Question

How does the p² ground level pass from ³P₀ to a closed p₁/₂ shell, and where does silicon stand?

In LS coupling two equivalent p electrons have the ground level ³P₀. In jj coupling they fill the p₁/₂ subshell. Is there one formula that joins these two descriptions, and how far does it put the ground level below the unsplit ³P term? I would like to see where the matrix elements come from, and what the formula gives for the 3p² configuration of a silicon atom.

Answer

The two descriptions are two bases for the same 2 × 2 matrix. The six problems below construct this matrix, diagonalise it, take both limits and apply the result to Si 3p².

Premises. Two electrons occupy one np shell outside closed shells. All six spin-orbitals share one real radial function u(r)/r, with ∫u² dr = 1. The Hamiltonian is restricted to the 15 antisymmetric states of this configuration, and apart from a constant it is

H = e²/(4πε₀r₁₂) + ζ(l₁·s₁ + l₂·s₂).

Here r₁₂ is the distance between the electrons, ζ > 0 is the one-electron spin-orbit constant, and angular momenta are in units of ħ. Spherical harmonics have Condon–Shortley phases. With L = l₁ + l₂ and S = s₁ + s₂, H commutes with J = L + S, so it splits into blocks of given J.

Problem 1. Find the term energies without spin-orbit coupling.

Solution. The orbital states with L = 0 and L = 2 are symmetric under exchange, and those with L = 1 are antisymmetric. The Pauli principle therefore allows the terms ¹S, ¹D and ³P.

Let r₋ and r₊ be the smaller and the larger of the two radii, and θ₁₂ the angle between the two position vectors. In the expansion

1/r₁₂ = Σₖ (r₋ᵏ/r₊ᵏ⁺¹) Pₖ(cos θ₁₂)

each Legendre polynomial Pₖ comes with a positive radial integral, the Slater integral

F⁽ᵏ⁾ = (e²/4πε₀) ∫∫ u(r₁)² u(r₂)² (r₋ᵏ/r₊ᵏ⁺¹) dr₁ dr₂.

Between p orbitals, parity and the triangle rule leave k = 0 and k = 2. The first shifts all states by F⁽⁰⁾, which we absorb into the zero of energy. For the second we define F₂ = F⁽²⁾/25 and use the addition theorem,

P₂(cos θ₁₂) = Σₜ Cₜ(1) Cₜ(2)*, with Cₜ = √(4π/5) Y₂ₜ and t = −2, …, 2.

Label the p orbitals by m. With μ = cos θ running from −1 to 1, the elements needed are

⟨0|C₀|0⟩ = (3/2) ∫ μ² P₂(μ) dμ = 2/5,
⟨±1|C₀|±1⟩ = (3/4) ∫ (1 − μ²) P₂(μ) dμ = −1/5,
⟨1|C₁|0⟩ = (3√3/4) ∫ μ²(1 − μ²) dμ = √3/5.

The product state |m₁, m₂⟩ = |1, 1⟩ belongs to ¹D and has ⟨P₂⟩ = (−1/5)² = 1/25. The state (|1, 0⟩ − |0, 1⟩)/√2 belongs to ³P. Its direct part is −2/25, from which the exchange part 3/25 is subtracted, so ⟨P₂⟩ = −5/25.

The three states |1, −1⟩, |0, 0⟩ and |−1, 1⟩ span one state each of L = 0, 1 and 2. The trace of P₂ over them is (1 + 4 + 1)/25 = 6/25, which leaves (6 − 1 + 5)/25 = 10/25 for ¹S. Hence

E(³P) = −5F₂, E(¹D) = F₂, E(¹S) = 10F₂.

Problem 2. Add the spin-orbit coupling and find the matrix of H for each J.

Solution. Split the operator as

ζ(l₁·s₁ + l₂·s₂) = (ζ/2) L·S + (ζ/2)(l₁ − l₂)·(s₁ − s₂).

The first part is diagonal in the LS basis, with the value (ζ/4)[J(J + 1) − L(L + 1) − S(S + 1)]. This is −ζ for ³P₀, −ζ/2 for ³P₁, +ζ/2 for ³P₂ and zero for the singlets.

The second part changes sign when the two spins are exchanged, so it has no elements between two triplets or between two singlets. Since it conserves J, it couples ³P₀ to ¹S₀ and ³P₂ to ¹D₂. Call these elements b₀ and b₂, and choose the phases of the singlets so that both are real and positive.

Their sizes follow from the eigenvalues of the spin-orbit operator. For one electron l·s = [j(j + 1) − 2 − 3/4]/2, which is −1 for j = 1/2 and +1/2 for j = 3/2. The antisymmetric pair states and their spin-orbit energies are then

(p₁/₂)², J = 0: −2ζ,
p₁/₂p₃/₂, J = 1 and 2: −ζ/2,
(p₃/₂)², J = 0 and 2: +ζ.

A determinant is unchanged by a change of orthonormal basis. In each 2 × 2 spin-orbit block the singlet diagonal element vanishes, so the determinant is −b₀² or −b₂². Equating these to the products of the eigenvalues gives −b₀² = (−2ζ)(ζ) and −b₂² = (−ζ/2)(ζ). Thus b₀ = √2 ζ and b₂ = ζ/√2.

With the term energies added, the J = 0 block in the basis (³P₀, ¹S₀) is

[ −5F₂ − ζ , √2 ζ ]
[ √2 ζ , 10F₂ ]

and the J = 2 block in the basis (³P₂, ¹D₂) is

[ −5F₂ + ζ/2 , ζ/√2 ]
[ ζ/√2 , F₂ ].

The level ³P₁ has no partner and lies at E₁ = −5F₂ − ζ/2.

Problem 3. Diagonalise the blocks, and show that the ground level has J = 0 for every ratio ζ/F₂.

Solution. A real symmetric matrix with diagonal elements a, d and coupling b has the eigenvalues (a + d)/2 ± √[(d − a)²/4 + b²]. For J = 0 we have a + d = 5F₂ − ζ and d − a = 15F₂ + ζ, so the lower level is

E₀ = (5F₂ − ζ)/2 − Q, with Q = √[(15F₂ + ζ)²/4 + 2ζ²]. (1)

The upper level is E₀′ = (5F₂ − ζ)/2 + Q. For J = 2 the lower and upper levels are

E₂, E₂′ = −2F₂ + ζ/4 ∓ √[(6F₂ − ζ/2)²/4 + ζ²/2]. (2)

Since Q > (15F₂ + ζ)/2, equation (1) gives E₀ < −5F₂ − ζ. In the blocks J = 1 and J = 2 the Coulomb part has no eigenvalue below −5F₂, and the spin-orbit part has none below −ζ/2. No state of these blocks can therefore lie below −5F₂ − ζ/2, and E₀ is the ground level.

Its eigenvector is cos φ |³P₀⟩ − sin φ |¹S₀⟩, with tan 2φ = 2b/(d − a) = 2√2 ζ/(15F₂ + ζ) and 0 < φ < π/4. The weight of ³P₀ in the ground level is

A = cos²φ = 1/2 + (15F₂ + ζ)/(4Q). (3)

Problem 4. Find the lowering Δ = −5F₂ − E₀ below the ³P term, and expand it for weak spin-orbit coupling.

Solution. Put x = ζ/(15F₂), the ratio of ζ to the separation of ¹S from ³P. Then 2Q = 15F₂ √(1 + 2x + 9x²), and

Δ = (15F₂/2) [√(1 + 2x + 9x²) − 1 + x]. (4)

The root expands as 1 + x + 4x² − 4x³ + …, which gives

Δ = ζ + 2ζ²/(15F₂) − 2ζ³/(15F₂)² + … (5)

The first term is the diagonal shift of ³P₀. The second is the repulsion by ¹S₀, the squared coupling 2ζ² divided by the separation 15F₂. From (3), the singlet weight begins as 1 − A = 2x² + …

The root in (4) has branch points at x = (−1 ± 2√2 i)/9, both of modulus 1/3. The series (5) therefore converges for ζ < 5F₂ and diverges for ζ > 5F₂.

Problem 5. Take the limit of strong spin-orbit coupling, and locate the crossover between the two schemes.

Solution. At F₂ = 0 the eigenvectors are the jj states, and (3) gives A = 2/3. The two J = 0 states are therefore

|(p₁/₂)²⟩ = √(2/3) |³P₀⟩ − √(1/3) |¹S₀⟩,
|(p₃/₂)²⟩ = √(1/3) |³P₀⟩ + √(2/3) |¹S₀⟩.

In this basis the Coulomb part has the diagonal elements (2/3)(−5F₂) + (1/3)(10F₂) = 0 and (1/3)(−5F₂) + (2/3)(10F₂) = 5F₂. Its coupling is (√2/3)(−5F₂ − 10F₂) = −5√2 F₂. The J = 0 block becomes

[ −2ζ , −5√2 F₂ ]
[ −5√2 F₂ , ζ + 5F₂ ].

The same Q now reads √[(3ζ + 5F₂)²/4 + 50F₂²]. Expanding in F₂/ζ gives

E₀ = −2ζ − 50F₂²/(3ζ) + …,
Δ = 2ζ − 5F₂ + 50F₂²/(3ζ) + … (6)

The branch points are those of Problem 4, so these series converge for ζ > 5F₂. As F₂/ζ → 0 the ground level becomes the closed p₁/₂ shell at the energy −2ζ. The steps that led to (3) give the weight of this closed shell at any coupling:

B = 1/2 + (3ζ + 5F₂)/(4Q). (7)

To follow the lowering between the limits, put y = 1/x in (4):

Δ/ζ = [√((y + 1)² + 8) − y + 1]/2.

The derivative with respect to y is [(y + 1)/√((y + 1)² + 8) − 1]/2, which is negative. So Δ/ζ rises monotonically from 1 in LS coupling to 2 in jj coupling.

By (3) and (7), A exceeds B for ζ < 5F₂, and B exceeds A for ζ > 5F₂. We take ζ = 5F₂ as the crossover, since there the two weights are equal and the two series exchange their ranges of convergence. At this point Δ/ζ = √6 − 1 = 1.449 and A = B = (1 + √(2/3))/2 = 0.908.

Problem 6. Model the 3p² configuration of a free silicon atom with the assumed parameters F₂ = 1000 cm⁻¹ and ζ = 150 cm⁻¹, energies being quoted as wavenumbers E/(hc). Find the lowering, the levels and the composition of the ground level.

Solution. All values here belong to this model. The expansion parameter is x = 0.010, and ζ is 0.030 times its crossover value, so the LS series (5) applies.

Equation (1) gives E₀ = -5152.97 cm⁻¹, and thus

Δ = 152.97 cm⁻¹.

The first two terms of (5) are 150 cm⁻¹ and 3.00 cm⁻¹, with the sum 153.00 cm⁻¹. This sum is too large by 0.030 cm⁻¹, and the third term, −0.030 cm⁻¹, cancels that excess to within a few percent.

From (1), (2) and E₁, the excited levels lie at the following heights above the ground level, each labelled by its LS limit:

³P₁: 78.0 cm⁻¹
³P₂: 226.1 cm⁻¹
¹D₂: 6155 cm⁻¹
¹S₀: 15156 cm⁻¹

The diagonal elements alone would space the triplet by ζ/2 and ζ, in the Landé ratio 2. The singlets push ³P₀ and ³P₂ down and leave ³P₁ in place. To second order, (5) and (2) give

E₁ − E₀ = ζ/2 + 2ζ²/(15F₂),
E₂ − E₁ = ζ − ζ²/(12F₂).

The ratio of the upper interval to the lower is therefore 2 − 7ζ/(10F₂) + … This expansion gives 1.895, and the unexpanded levels give 1.899.

By (3), the ground level contains 99.980 % of ³P₀ and 0.0196 % of ¹S₀. By (7), its closed-shell weight is 68.0 %, close to the 2/3 that a pure ³P₀ state already has. The model of Si 3p² thus lies at the LS end of (1): its ground level is a nearly pure ³P₀, lowered below the ³P term by 1.020 ζ.

The lowering Δ/ζ from (4) depends only on the ratio ζ/F₂, against which it is plotted on a logarithmic axis. It rises monotonically from 1 in LS coupling to 2 in jj coupling and passes through 1.449 at the crossover ζ = 5F₂. The silicon model, at ζ/F₂ = 0.15, stands where the curve has barely left its LS limit.

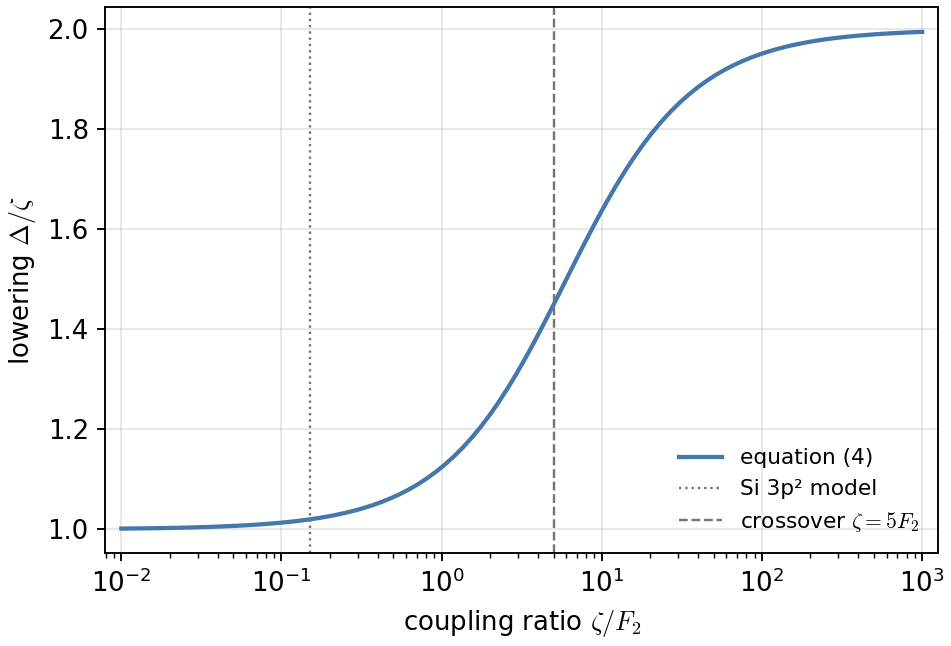

